# Fano reflectance of a lossless guided-mode resonance: limits and scaling

For one guided mode in a lossless, up-down symmetric, zero-order grating, the reflectance near resonance is

$$R=\frac{(r\,\delta+s\,t\,g)^2}{\delta^2+g^2}=\frac{r^2\delta^2+t^2g^2+2s\,r t\,\delta g}{\delta^2+g^2},\qquad \delta=\omega-\omega_0 .$$

Here $r,t\ge 0$ are the magnitudes of the background reflection and transmission amplitudes, with $r^2+t^2=1$. The mode amplitude decays as $e^{-gt'}$ in time $t'$, so its energy decays at rate $2g$ and $Q=\omega_0/2g$. The sign $s=\pm1$ depends on the mode parity and on the background phase.

## Premises and derivation

Fields vary as $e^{-i\omega t'}$. Light arrives at normal incidence with its electric field along the grating lines, and the lines are mirror symmetric about their centres. One plane-wave channel is then open on each side. Let $\rho$ and $\tau$ be the total reflection and transmission amplitudes.

**Step 1: separate the parities.** Equal or opposite electric fields sent in from the two sides return multiplied by $\lambda_\pm=\rho\pm\tau$. Without loss, $|\lambda_\pm|=1$ at real frequency.

**Step 2: fix the background.** The same condition on the background amplitudes gives $|\rho_b|^2+|\tau_b|^2=1$ and makes $\tau_b/\rho_b$ imaginary when both are nonzero. Hence

$$\rho_b=e^{i\varphi}r,\qquad \tau_b=i\eta\,e^{i\varphi}t,\qquad \eta=\pm1 .$$

**Step 3: add the mode.** A mode of parity $\sigma=\pm1$ puts a pole at $\omega_0-ig$ into $\lambda_\sigma$. Unit modulus on the real axis then requires a zero at $\omega_0+ig$. The remaining factor, and the other eigenvalue, are taken as constant over the frequency window:

$$\lambda_\sigma=e^{i\varphi}(r+i\sigma\eta t)\frac{\delta-ig}{\delta+ig},\qquad \lambda_{-\sigma}=e^{i\varphi}(r-i\sigma\eta t).$$

**Step 4: recombine.** Half the sum of the eigenvalues is

$$\rho=e^{i\varphi}\frac{r\delta+s\,t g}{\delta+ig},\qquad s=\sigma\eta ,$$

and its squared modulus is the stated $R$. Reversing either the parity or the background phase sign $\eta$ mirrors the line about $\omega_0$.

## Dimensional analysis

Both $\delta$ and $g$ are rates, so $R$ depends on them through $x=\delta/g$. With $r=\sin\theta$, $t=\cos\theta$ and $x=\tan\psi$,

$$R=\frac{(rx+st)^2}{1+x^2}=\cos^2(\psi-s\theta).$$

Two dimensionless numbers, $x$ and $r/t$, and one sign therefore fix the reflectance. The extremes follow from the cosine:

$$R=1\ \text{at}\ x_1=s\frac rt,\qquad R=0\ \text{at}\ x_0=-s\frac tr,\qquad |x_1-x_0|=\frac1{rt}\ge2 .$$

Both are reached at finite detuning when $r$ and $t$ are nonzero. If $r=0$, the zero moves to infinite detuning; if $t=0$, the unit peak does.

These positions can be inverted. If $\omega_1$ and $\omega_z$ are the frequencies of the peak and the zero,

$$\omega_0=t^2\omega_1+r^2\omega_z,\qquad g=rt\,|\omega_1-\omega_z| .$$

The formula also has a duality: replacing $x$ by $1/x$ and exchanging $r$ with $t$ leaves $R$ unchanged. Each small-parameter result thus has a large-parameter partner.

There is also a geometric scaling. If the indices do not depend on frequency, multiplying every length by $\kappa$ divides $\omega_0$ and $g$ by $\kappa$. It leaves $Q$, $r$ and $t$ unchanged, so every wavelength interval of the line grows by $\kappa$.

## Small and large detuning

Expanding in $x$, and then using the duality, gives

$$R=t^2+2s\,rt\,x+(r^2-t^2)x^2+O(x^3),\qquad |x|\ll1,$$

$$R=r^2+\frac{2s\,rt}{x}+\frac{t^2-r^2}{x^2}+O(x^{-3}),\qquad |x|\gg1 .$$

The linear corrections have equal size at $|x|=1$, which places this crossover at $|\delta|=g$. There $R=1/2\pm s\,rt$, with the upper sign for $\delta=+g$.

The same expansions describe a change of $g$ at fixed nonzero $\delta$. As $g\to0$, $R$ tends to $r^2$ with correction $2s\,rt\,g/\delta$. As $g\to\infty$, it tends to $t^2$ with correction $2s\,rt\,\delta/g$. For $r\ne t$, the limits $\delta\to0$ and $g\to0$ do not commute: at $\delta=0$, $R=t^2$ for every nonzero $g$.

## Small and large background reflection

**Weak background, $r\ll1$.** At fixed $x$,

$$R=\frac{1+2s\,r x+r^2(x^2-1)}{1+x^2}+O(r^3).$$

The leading term is a Lorentzian peak, and the first correction skews it. The peak shift is $s\,g\,r(1+r^2/2+\dots)$. The zero lies far away, at $-s\,(g/r)(1-r^2/2+\dots)$.

The relative size of the terms changes with detuning. The tail $t^2/x^2$ equals the background $r^2$ at a second crossover, $|x|=t/r$. For $r\ll t$ there are three regimes:

| Detuning | Leading $R$ | Relative first corrections |
|---|---|---|
| $\lvert x\rvert\ll1$ | $t^2$ | $2s\,rx/t-x^2$ |
| $1\ll\lvert x\rvert\ll t/r$ | $t^2/x^2$ | $2s\,rx/t-1/x^2$ |
| $\lvert x\rvert\gg t/r$ | $r^2$ | $2s\,t/(rx)$ |

At the second crossover the amplitudes cancel on one side, giving $R=0$. On the other side they add, giving $R=4r^2t^2$.

**Strong background, $t\ll1$.** The duality gives

$$R=\frac{x^2+2s\,t x+t^2(1-x^2)}{1+x^2}+O(t^3).$$

The leading term is a Lorentzian dip. The zero of $R$ is displaced from $\omega_0$ by $-s\,g\,t/r$.

**Crossover, $r=t$.** With $\epsilon=t^2-r^2$, the double-angle form of the cosine gives

$$R=\frac12+\frac{\epsilon(1-x^2)+2s\sqrt{1-\epsilon^2}\,x}{2(1+x^2)} .$$

At $\epsilon=0$ the line is antisymmetric about $R=1/2$. Its peak and zero are then $2g$ apart, the smallest possible separation. For small $\epsilon$, the leading correction is $\epsilon(1-x^2)/[2(1+x^2)]$.

For $r<t$, the interval with $R\ge1/2$ has width

$$\Delta\omega=\frac{2g}{t^2-r^2}.$$

It tends to $2g$ for small $r$ and diverges at the crossover. For $r>t$, the interval with $R\le1/2$ has width $2g/(r^2-t^2)$.

Detuning $x=\delta/g$ is varied from $-6$ to 6 in the plot of $R$, with $s=+1$ and a fixed ratio $r/t$ of 0, 1/2, 1 or 2 on each curve. As $r/t$ grows, the peak moves from $x=0$ out to $x=2$, while the zero comes in from infinite detuning to $x=-1/2$. The symmetric peak thereby becomes an antisymmetric line at $r=t$ and then a skewed dip.

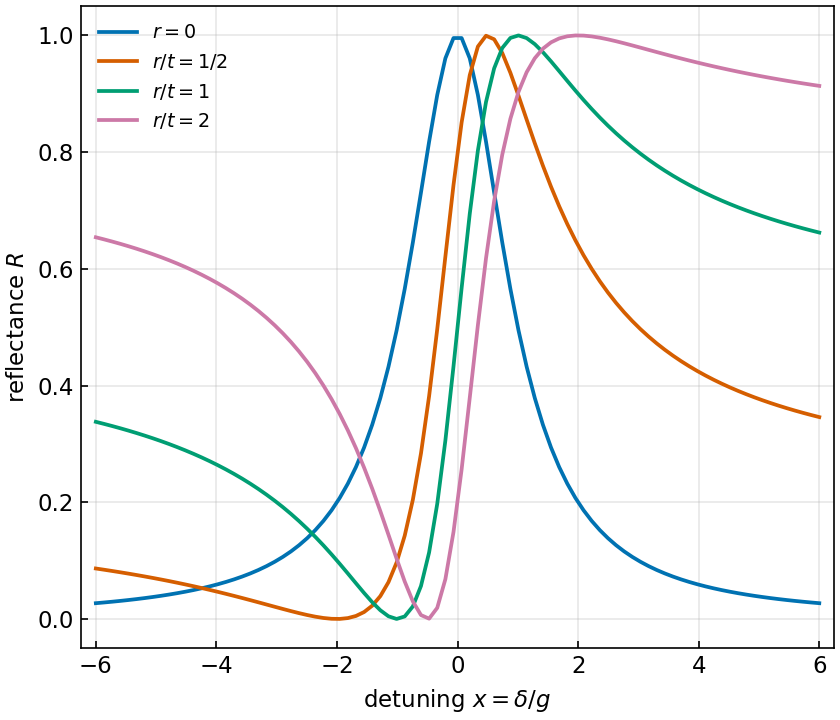

## What sets the background

The model now replaces the grating, for the background alone, by a uniform slab of thickness $h$ in a host of index $n_s$. For electric field along the lines, the slab is assigned the mean permittivity

$$\bar n^2=f n_H^2+(1-f)n_s^2,$$

where $f$ is the fill fraction and $n_H$ the line index. Matching the tangential fields at both faces gives

$$\frac{\rho_b}{\tau_b}=i\,\frac{\bar n^2-n_s^2}{2n_s\bar n}\sin\beta,\qquad \beta=\frac{2\pi\bar n h}{\lambda_0}.$$

The magnitude of the right side is $r/t$. For $\bar n>n_s$ and $\sin\beta>0$, it follows that $\eta=-1$ and $s=-\sigma$.

- **Thin slab:** $r/t=\beta\,\dfrac{\bar n^2-n_s^2}{2n_s\bar n}\,(1-\beta^2/6+\dots)$. The growth ends at $\beta=\pi/2$, a quarter-wave slab.
- **Half-wave slab:** $\beta=\pi$ gives $r=0$ and a symmetric peak.
- **Low contrast:** with $\Delta=(\bar n-n_s)/n_s\ll1$, $r/t=\Delta(1-\Delta/2+\dots)|\sin\beta|$.
- **High contrast:** for $\bar n\gg n_s$, $r/t=\dfrac{\bar n}{2n_s}\left(1-\dfrac{n_s^2}{\bar n^2}\right)|\sin\beta|$.

A quarter-wave slab reaches $r=t$ at $\bar n/n_s=1+\sqrt2$. Below this index ratio, every thickness gives $r<t$.

## Numbers for a hafnium oxide grating in SiO2

The resonance is placed at the given vacuum wavelength $\lambda_0=$ 355 nm. The model assumes $n_H=$ 2.1 for the oxide lines, $n_s=$ 1.48 for the SiO2 host, $f=$ 0.9 and $h=$ 60 nm. These are assumed parameters, and the results belong to this model.

**Mode and period.** The lowest slab mode with field along the lines is even, so $\sigma=+1$. Its transverse phase $u$ across half the slab obeys

$$u=v\cos u,\qquad v=\frac{\pi h}{\lambda_0}\sqrt{\bar n^2-n_s^2},\qquad N^2=\bar n^2-\left(\frac{u\lambda_0}{\pi h}\right)^2 .$$

The mean index is $\bar n=$ 2.05 and the mode index is $N=$ 1.69. In the limit of vanishing permittivity modulation, first-order coupling at normal incidence needs a period $\Lambda=\lambda_0/N=$ 210 nm. Since $N>n_s$, this period satisfies the zero-order condition $n_s\Lambda<\lambda_0$. Of the two standing waves formed by the counter-propagating modes, the one symmetric about the line centres couples to the incident wave.

**Quality factor.** Let $z$ be measured from the middle of the slab, $X$ from a line centre, and $k_0=2\pi/\lambda_0$. The mode field is $\phi(z)\cos(2\pi X/\Lambda)$, with $\phi=\cos(2uz/h)$ in the slab and decay constant $\gamma k_0$ outside, $\gamma=\sqrt{N^2-n_s^2}$. To leading order in the modulation, the first Fourier coefficient of the permittivity,

$$\varepsilon_1=\frac{n_H^2-n_s^2}{\pi}\sin\pi f,$$

drives a field $E(z)$ that is uniform along $X$. In the slab it obeys

$$E''+\bar n^2k_0^2E=-k_0^2\varepsilon_1\phi,\qquad E=B\cos(\bar nk_0z)-\frac{\varepsilon_1}{N^2}\phi .$$

Outgoing waves require $E'=in_sk_0E$ at $z=h/2$. This fixes $B$ and gives the radiated amplitude there:

$$|E|^2=\frac{\varepsilon_1^2\cos^2u}{N^4}\,\frac{[\bar n\sin(\beta/2)-\gamma\cos(\beta/2)]^2}{\bar n^2\sin^2(\beta/2)+n_s^2\cos^2(\beta/2)} .$$

Per unit area, the stored energy is $(\varepsilon_0/4)\int n^2\phi^2dz$, where $n$ is $\bar n$ in the slab and $n_s$ outside, and the power radiated to both sides is $n_s\varepsilon_0c|E|^2$. Hence

$$Q=\frac{k_0\int n^2\phi^2dz}{4n_s|E|^2},\qquad \int n^2\phi^2dz=\frac{\bar n^2h}{2}\left(1+\frac{\sin2u}{2u}\right)+\frac{n_s^2\cos^2u}{\gamma k_0}.$$

The model has $\varepsilon_1=$ 0.218 and $Q=$ 452.

**Background.** The slab gives $r/t=$ 0.272, $r^2=$ 0.0688 and $t^2=$ 0.931. Its phase lies between a quarter wave and a half wave, so $s=-1$. The quarter-wave thickness is 43.4 nm, where $r/t$ would reach its largest value, 0.330. The index ratio $\bar n/n_s=$ 1.38 is below $1+\sqrt2$, so changing the thickness alone cannot turn the peak into a dip.

**Line shape.** The decay rate is $g=$ 5.87 × 10¹² s⁻¹. The exact conversion $\lambda=\lambda_0/(1+x/2Q)$ gives:

| Point | $\delta/g$ | $\lambda$ (nm) | $R$ |
|---|---|---|---|
| Lower crossover | $-1$ | 355.39 | 0.753 |
| Peak | −0.272 | 355.11 | 1 |
| Mode frequency | 0 | 355.00 | 0.931 |
| Upper crossover | 1 | 354.61 | 0.247 |
| Zero | 3.68 | 353.56 | 0 |

The interval with $R\ge1/2$ is 2.32 $g$ wide. Taking the peak wavelength as that of the mode would introduce an error of 0.107 nm.

**Scaling with $Q$.** For large $Q$, expanding the wavelength conversion gives

$$\lambda_1-\lambda_z=-\frac{s\lambda_0}{2Q\,rt}\left[1+\frac{s}{2Q}\left(\frac tr-\frac rt\right)+O(Q^{-2})\right].$$

The leading term is 1.551 nm, the first correction brings it to 1.545 nm, and the exact conversion gives 1.545 nm. To leading order, doubling $Q$ halves this separation.

**Check of the detuning limits.** At $x=$ 0.2, the three-term inner expansion gives $R=$ 0.7955, and the full formula gives 0.8007. At $x=$ 20, the three-term outer expansion gives 0.04561, and the full formula gives 0.04567.